# When the oxide blocks holes, is the emitter still transparent?

In an npn transistor with a polysilicon emitter, holes injected from the base cross a monocrystalline layer of thickness $W_1$, then an interfacial oxide, then a polysilicon layer of thickness $W_2$ that ends at a metal contact. The "transparent" emitter model neglects recombination inside the monocrystalline layer. This guide finds where that assumption enters, drops it, and computes the first correction for a chemical oxide of 1.4 nm.

Cover the text after each **Predict** and answer before reading on.

## 1. Conventions and premises

Let $x$ run from the emitter edge of the depletion region ($x=0$) to the oxide ($x=W_1$). Hole current towards the contact counts as positive, and $J_B$ is the part of the base current density carried by these holes.

Both silicon layers are uniformly doped, field-free and in low-level injection, with the same equilibrium hole density $p_0$. No voltage drops across the oxide. The excess hole density is $P(x)$, and at temperature $\Theta$

$$P(0)=P_0=p_0\left[\exp\!\left(\frac{qV_{BE}}{k_B\Theta}\right)-1\right].$$

For $qV_{BE}\gg k_B\Theta$ the $-1$ may be dropped. The symbol $T$ is reserved for the tunnelling velocity of the oxide.

## 2. The sink behind the monocrystalline layer

In the polysilicon, with diffusion coefficient $D_2$, diffusion length $L_2$ and $P=0$ at the metal, the profile is proportional to $\sinh[(W_2-y)/L_2]$, where $y$ is the distance from the oxide. The hole flux entering this layer, divided by the excess density at its entrance, is therefore

$$S_p=\frac{D_2}{L_2}\coth\frac{W_2}{L_2}.$$

Each face of the oxide recombines holes with velocity $S_I$. Let $P_1$ and $P_2$ be the excess densities at the monocrystalline and polysilicon faces. The net tunnelling flux is $T(P_1-P_2)$, and it must supply everything lost beyond the oxide:

$$T(P_1-P_2)=(S_I+S_p)P_2 .$$

**Predict:** which losses add as parallel paths, and which stand in series?

Tunnelling stands in series with the combined loss $S_I+S_p$. Recombination at the first face is parallel to that whole branch. Eliminating $P_2$ gives

$$S_\mathrm{eff}=S_I+\frac{1}{\dfrac1T+\dfrac{1}{S_I+S_p}} .$$

For $T\to\infty$ and $S_I=0$ this becomes $S_\mathrm{eff}=S_p$, the Ning–Isaac model.

## 3. Where the assumption enters

No step so far has used recombination in the monocrystalline layer, or its absence. Now let that layer have diffusion coefficient $D_1$ and hole lifetime $\tau_1$. Its steady-state equation and boundary condition are

$$D_1P''=\frac{P}{\tau_1},\qquad -D_1P'(W_1)=S_\mathrm{eff}P(W_1).$$

The transparent model sets the right side of the first equation to zero. The flux is then the same at every $x$, and the profile is a straight line, $P=P_0f(x)$, with

$$f(x)=1-(1-a)\frac{x}{W_1},\qquad a=\frac{1}{1+s},\qquad s=\frac{S_\mathrm{eff}W_1}{D_1}.$$

The current follows from the slope:

$$J_B=qP_0G_0,\qquad G_0=\frac{1}{W_1/D_1+1/S_\mathrm{eff}} .$$

**Predict:** with $L_1=\sqrt{D_1\tau_1}$ and $w=W_1/L_1$, is $w^2\ll1$ enough to make the correction small? Keep your answer for the end of section 4.

## 4. The first correction

A tempting estimate adds the recombination of the straight-line profile, $(qP_0/\tau_1)\int_0^{W_1} f\,dx$, to the old current.

**Predict:** is this estimate too large, too small or right?

It is too large, because holes lost in the layer also lower the density at the oxide, and so the current that leaves there. To include both effects, multiply $D_1P''=P/\tau_1$ by $f$ and integrate by parts twice. Since $f''=0$,

$$D_1\Big[P'f-Pf'\Big]_0^{W_1}=\frac1{\tau_1}\int_0^{W_1}Pf\,dx .$$

**Predict:** what does the upper limit contribute?

Nothing: $P$ and $f$ obey the same boundary condition at $W_1$, so the two terms cancel. The lower limit contains the wanted current, $J_B=-qD_1P'(0)$, and $-D_1f'(0)=G_0$. Hence

$$\frac{J_B}{q}=P_0G_0+\frac1{\tau_1}\int_0^{W_1}Pf\,dx .$$

This identity holds for any $\tau_1$. To first order in $1/\tau_1$, replace $P$ under the integral by $P_0f$:

$$\Delta J_B=\frac{qP_0}{\tau_1}\int_0^{W_1}f^2dx=\frac{qP_0W_1}{3\tau_1}\,(1+a+a^2).$$

The weight is $f^2$, not $f$. Dividing by $qP_0G_0$ gives the relative correction

$$\boxed{\;\delta=\frac{\Delta J_B}{qP_0G_0}=\frac{W_1}{\tau_1S_\mathrm{eff}}\;\frac{1+s+s^2/3}{1+s}\;}$$

**Predict:** what are the limits for a strong sink and for a weak one?

- For $s\to\infty$, $\delta\to w^2/3$. The tempting estimate would have given $w^2/2$.
- For $s\to0$ at fixed $W_1/(\tau_1S_\mathrm{eff})$, $\delta\to W_1/(\tau_1S_\mathrm{eff})$.

The second limit answers the question in section 3. A small $w^2$ is not enough: the layer's recombination velocity $W_1/\tau_1$ must also be small compared with $S_\mathrm{eff}$.

## 5. The size with the oxide in place

First find $T$. Take a rectangular hole barrier of height $\chi$ and thickness $d$, with tunnelling mass $m_\mathrm{ox}$. Let the transmission at normal energy $E$ be the WKB exponential $\exp[-2d\sqrt{2m_\mathrm{ox}(\chi-E)}/\hbar]$. Expanding the exponent to first order in $E/\chi$ and averaging over the flux of a Maxwellian hole gas of mass $m_h$ gives

$$T=\sqrt{\frac{k_B\Theta}{2\pi m_h}}\;\frac{e^{-b}}{1-bk_B\Theta/(2\chi)},\qquad b=\frac{2d\sqrt{2m_\mathrm{ox}\chi}}{\hbar},$$

provided $bk_B\Theta<2\chi$.

The temperature is 300 K. All other parameters are assumed values of a model emitter:

| Part | Assumed parameters |
|---|---|
| Oxide barrier | $\chi$ = 1.0 eV, $m_\mathrm{ox}$ = 0.3 $m_e$ |
| Hole gas | $m_h$ = 0.6 $m_e$ |
| Oxide faces | $S_I$ = 100 cm/s |
| Monocrystalline layer | $W_1$ = 100 nm, $D_1$ = 2 cm²/s, $\tau_1$ = 50 ns |
| Polysilicon | $W_2$ = 200 nm, $D_2$ = 1 cm²/s, $L_2$ = 100 nm |

They give $b$ = 7.86, $T$ = 1500 cm/s and $S_p$ = 1.04 × 10⁵ cm/s.

**Predict:** which of these two velocities controls the flux through the oxide?

The smaller one, $T$, because the two stand in series. With $S_I$ included, $S_\mathrm{eff}$ = 1570 cm/s.

Now compare this emitter with one in which $T\to\infty$ and $S_I=0$, all else unchanged.

**Predict:** $w^2$ is the same in both. Will $\delta$ be the same?

| Quantity | With oxide | Ning–Isaac limit |
|---|---|---|
| $S_\mathrm{eff}$ (cm/s) | 1570 | 1.04 × 10⁵ |
| $s$ | 0.00787 | 0.519 |
| $w^2$ (%) | 0.100 | 0.100 |
| $\delta$ (%) | 12.7 | 0.204 |

The oxide raises $\delta$ by a factor of 62.2. It leaves the recombination velocity of the monocrystalline layer at $W_1/\tau_1$ = 200 cm/s but reduces the competing loss $S_\mathrm{eff}$. The straight-line density at the oxide is 0.992 of its value at the junction, so nearly the whole layer recombines at the full injected density.

How strong must the sink behind the monocrystalline layer be before $w^2$ alone sets the correction? The plot shows the first-order $\delta$ against $S_\mathrm{eff}$ for fixed $W_1$ = 100 nm, $D_1$ = 2 cm²/s and $\tau_1$ = 50 ns, with the two limits from section 4 and the two emitters of the table marked. Both emitters lie close to the weak-sink line, where $\delta$ falls as $1/S_\mathrm{eff}$; the curve levels off at $w^2/3$ only for velocities well above the Ning–Isaac value.

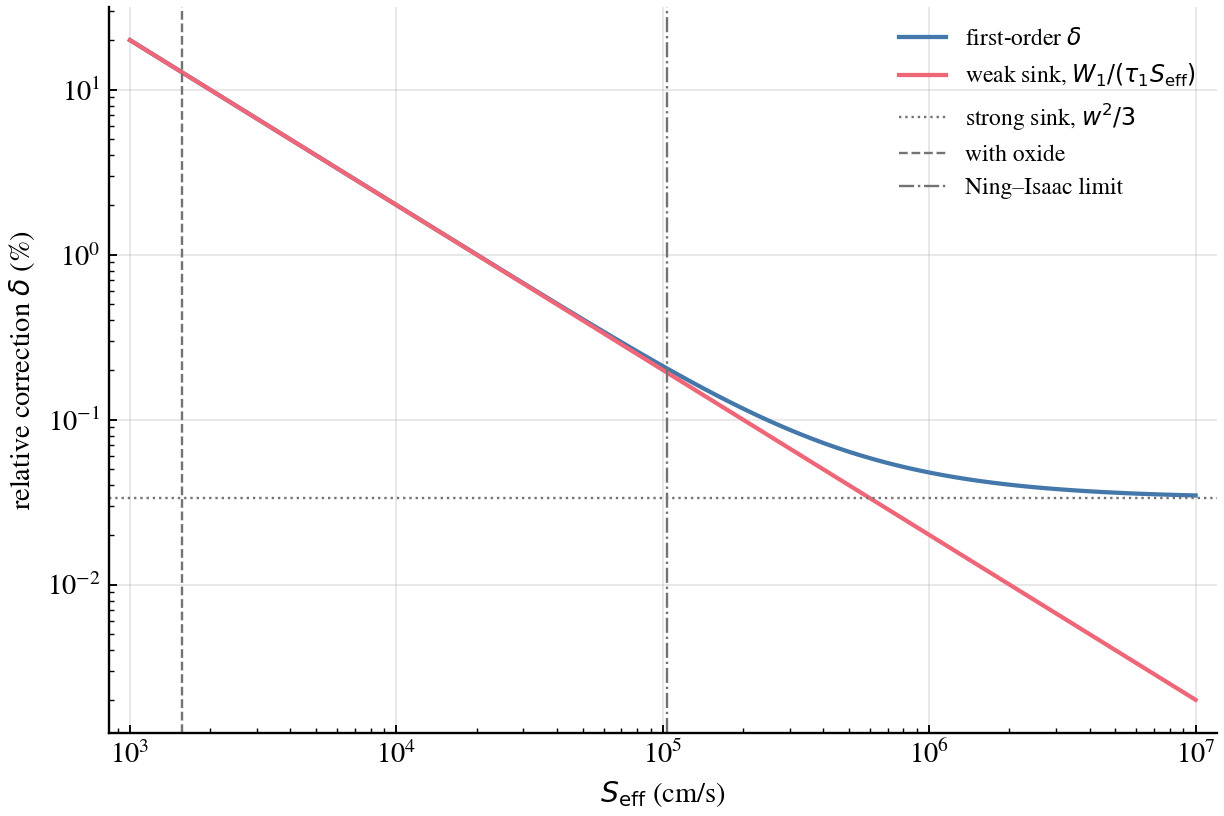

## 6. Is one correction enough?

**Predict:** $\delta$ exceeds one tenth. Must the second-order term then be about $\delta^2$?

Test this with the full solution of the equation in section 3, which gives $J_B=qP_0G$ with

$$G=\frac{D_1}{L_1}\;\frac{S_\mathrm{eff}\cosh w+(D_1/L_1)\sinh w}{(D_1/L_1)\cosh w+S_\mathrm{eff}\sinh w}.$$

The full relative correction $G/G_0-1$ is 12.70 %, against a first-order value of 12.70 %. The difference is far below $\delta^2$ = 1.61 %.

The reason lies in the one replacement made, $P\to P_0f$. Let $h=P_0f-P$ be its error. The full solution has

$$P(W_1)=\frac{P_0}{\cosh w+(S_\mathrm{eff}L_1/D_1)\sinh w}\le\frac{P_0}{1+s},$$

because $\cosh w\ge1$ and $\sinh w\ge w$. So $h(W_1)\ge0$, while $h(0)=0$. Since $h''=-P/L_1^2\le0$, $h$ is concave and hence non-negative throughout the layer.

The boundary condition gives $h'(W_1)\le0$. With $P\le P_0$, integrating $h''$ back from $W_1$ yields $h'(x)\le P_0(W_1-x)/L_1^2$, and a second integration from $0$ yields

$$0\le h(x)\le \tfrac12P_0w^2 .$$

Since $f\ge a$, we have $\int f\,dx\le\int f^2dx/a$. The first-order $\Delta J_B$ is therefore too large by at most the fraction $w^2(1+s)/2$ of itself, here 0.0504 %. Small $w^2$ does have a role when $s$ is not large: it makes the first correction accurate, even where that correction is not small.

## 7. Check yourself

Suppose $J_B$ and $P_0$ are known, and the transparent formula is inverted to find the interface velocity. What value $S_\mathrm{app}$ results?

**Answer.** The inversion is $1/S_\mathrm{app}=qP_0/J_B-W_1/D_1$. A small change $\Delta G$ of $G_0$ shifts the inferred velocity by $(S_\mathrm{eff}/G_0)^2\Delta G=(1+s)^2\Delta G$. With $\Delta G=\Delta J_B/(qP_0)$ from section 4,

$$S_\mathrm{app}=S_\mathrm{eff}+\frac{W_1}{\tau_1}\left(1+s+\frac{s^2}{3}\right)$$

to first order in $1/\tau_1$. For the model emitter, inverting the full current gives 1780 cm/s instead of 1570 cm/s. The transparent formula assigns to the interface the recombination that takes place in the monocrystalline layer.